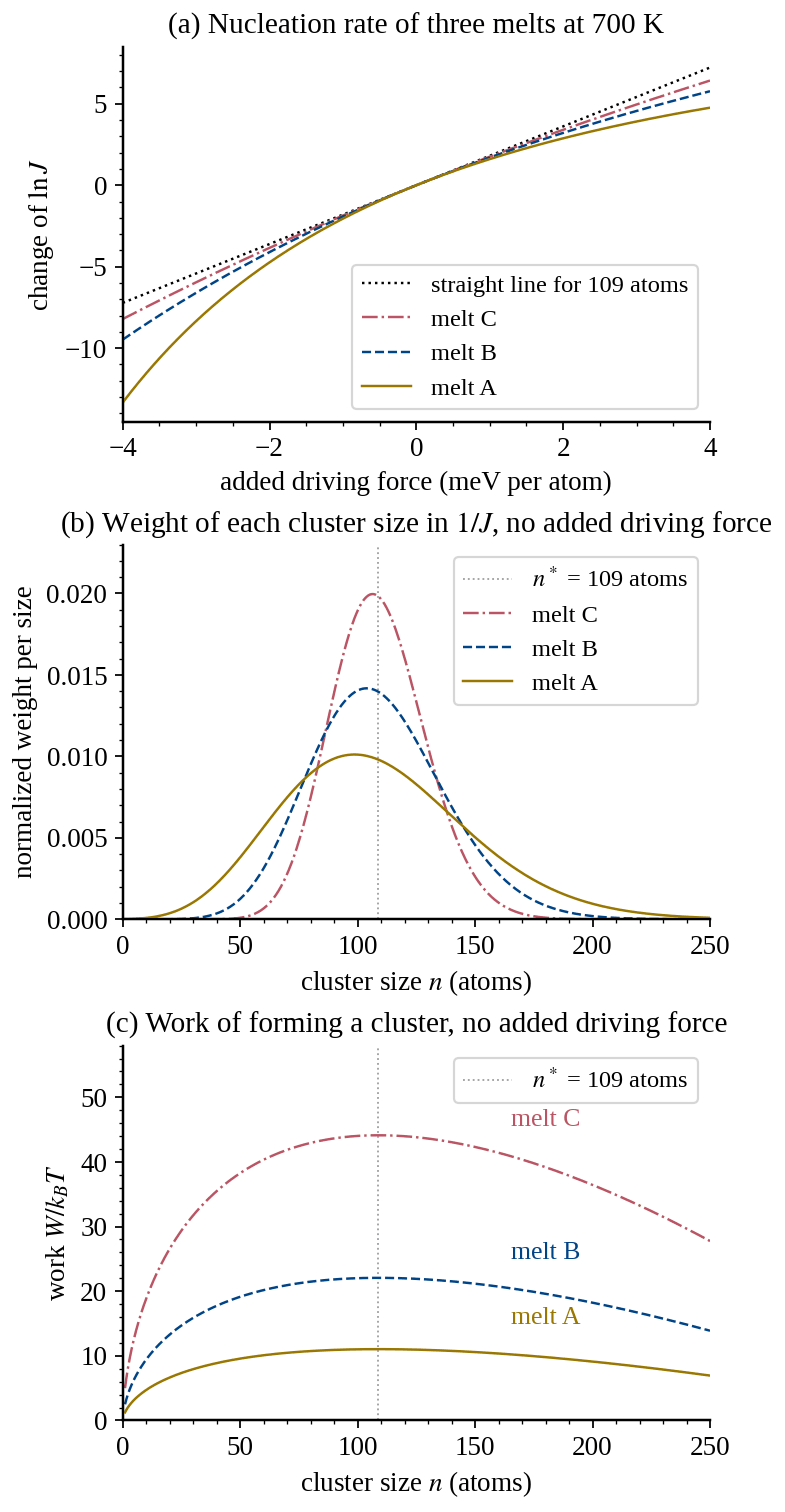

**1. What do the three melts share at the centre of panel (a)?**

Their slope, and therefore their mean cluster size. These are model melts at 700 K, with steady-state rates $J$ summed over a chain of cluster sizes $n$. Only the driving force is varied along each curve; surface work and attachment rates stay fixed. Then $k_BT\,d\ln J/d\Delta\mu=\langle n\rangle$, averaged with the weights in (b). The common tangent gives about 109 atoms, so the slope cannot tell the melts apart.

**2. Which feature of (a) gives the width of a peak in (b)?**

The bend. A second derivative gives $-\mathrm{Var}(n)/(k_BT)^2$. To isolate it, add a curve's values at the two ends, $\pm h$ with $h=4$ meV: the linear parts cancel. For melt B the sum is about $-3.7$. With $k_BT=60.3$ meV,

$$\mathrm{Var}(n)\approx3.7\left(\frac{60.3}{4}\right)^2\approx841,$$

a standard deviation of 29 atoms. A Gaussian this wide would peak at 0.0138; compare the dashed summit in (b).

**3. The axis of (a) shows only *added* driving force. How much did melt B have already?**

Call it $\Delta\mu_0$. The surface work here grows as $n^{2/3}$, so its slope falls as $n^{-1/3}$. At the critical size $n^*$ that slope equals $\Delta\mu_0$, which makes the curvature of the work $-\Delta\mu_0/(3n^*)$. A flatter top admits a wider spread, $\mathrm{Var}(n)\approx3n^*k_BT/\Delta\mu_0$, hence

$$\Delta\mu_0\approx\frac{3\times109\times60.3}{841}\approx23\ \text{meV per atom}.$$

The bend has located the axis's absolute zero, where melt and crystal balance: about 23 meV left of the plotted origin. The barrier follows as $n^*\Delta\mu_0/2$, to be checked against the dashed maximum in (c). The variance needed no surface law; this step does.

**4. The same recipe gives melt A only 10 meV. Can the full bend improve on that?**

Yes. For A, the end values sum to about $-8.5$, but $h$ is now a large fraction of $\Delta\mu_0$, and the curvature changes strongly along the curve. Use the whole barrier law, $W^*\propto\Delta\mu^{-2}$, instead. With attachment rates proportional to $n^{2/3}$, the leading changes in the rate prefactor cancel, leaving

$$8.5\approx\frac{n^*\Delta\mu_0}{2k_BT}\left[\frac{1}{(1+\delta)^2}+\frac{1}{(1-\delta)^2}-2\right],\qquad \delta=\frac{h}{\Delta\mu_0}.$$

The solution is $\Delta\mu_0\approx12.3$ meV, about half of melt B's driving force. Now compare the solid and dashed summits in (c): at equal $n^*$, their heights must stand in that same ratio.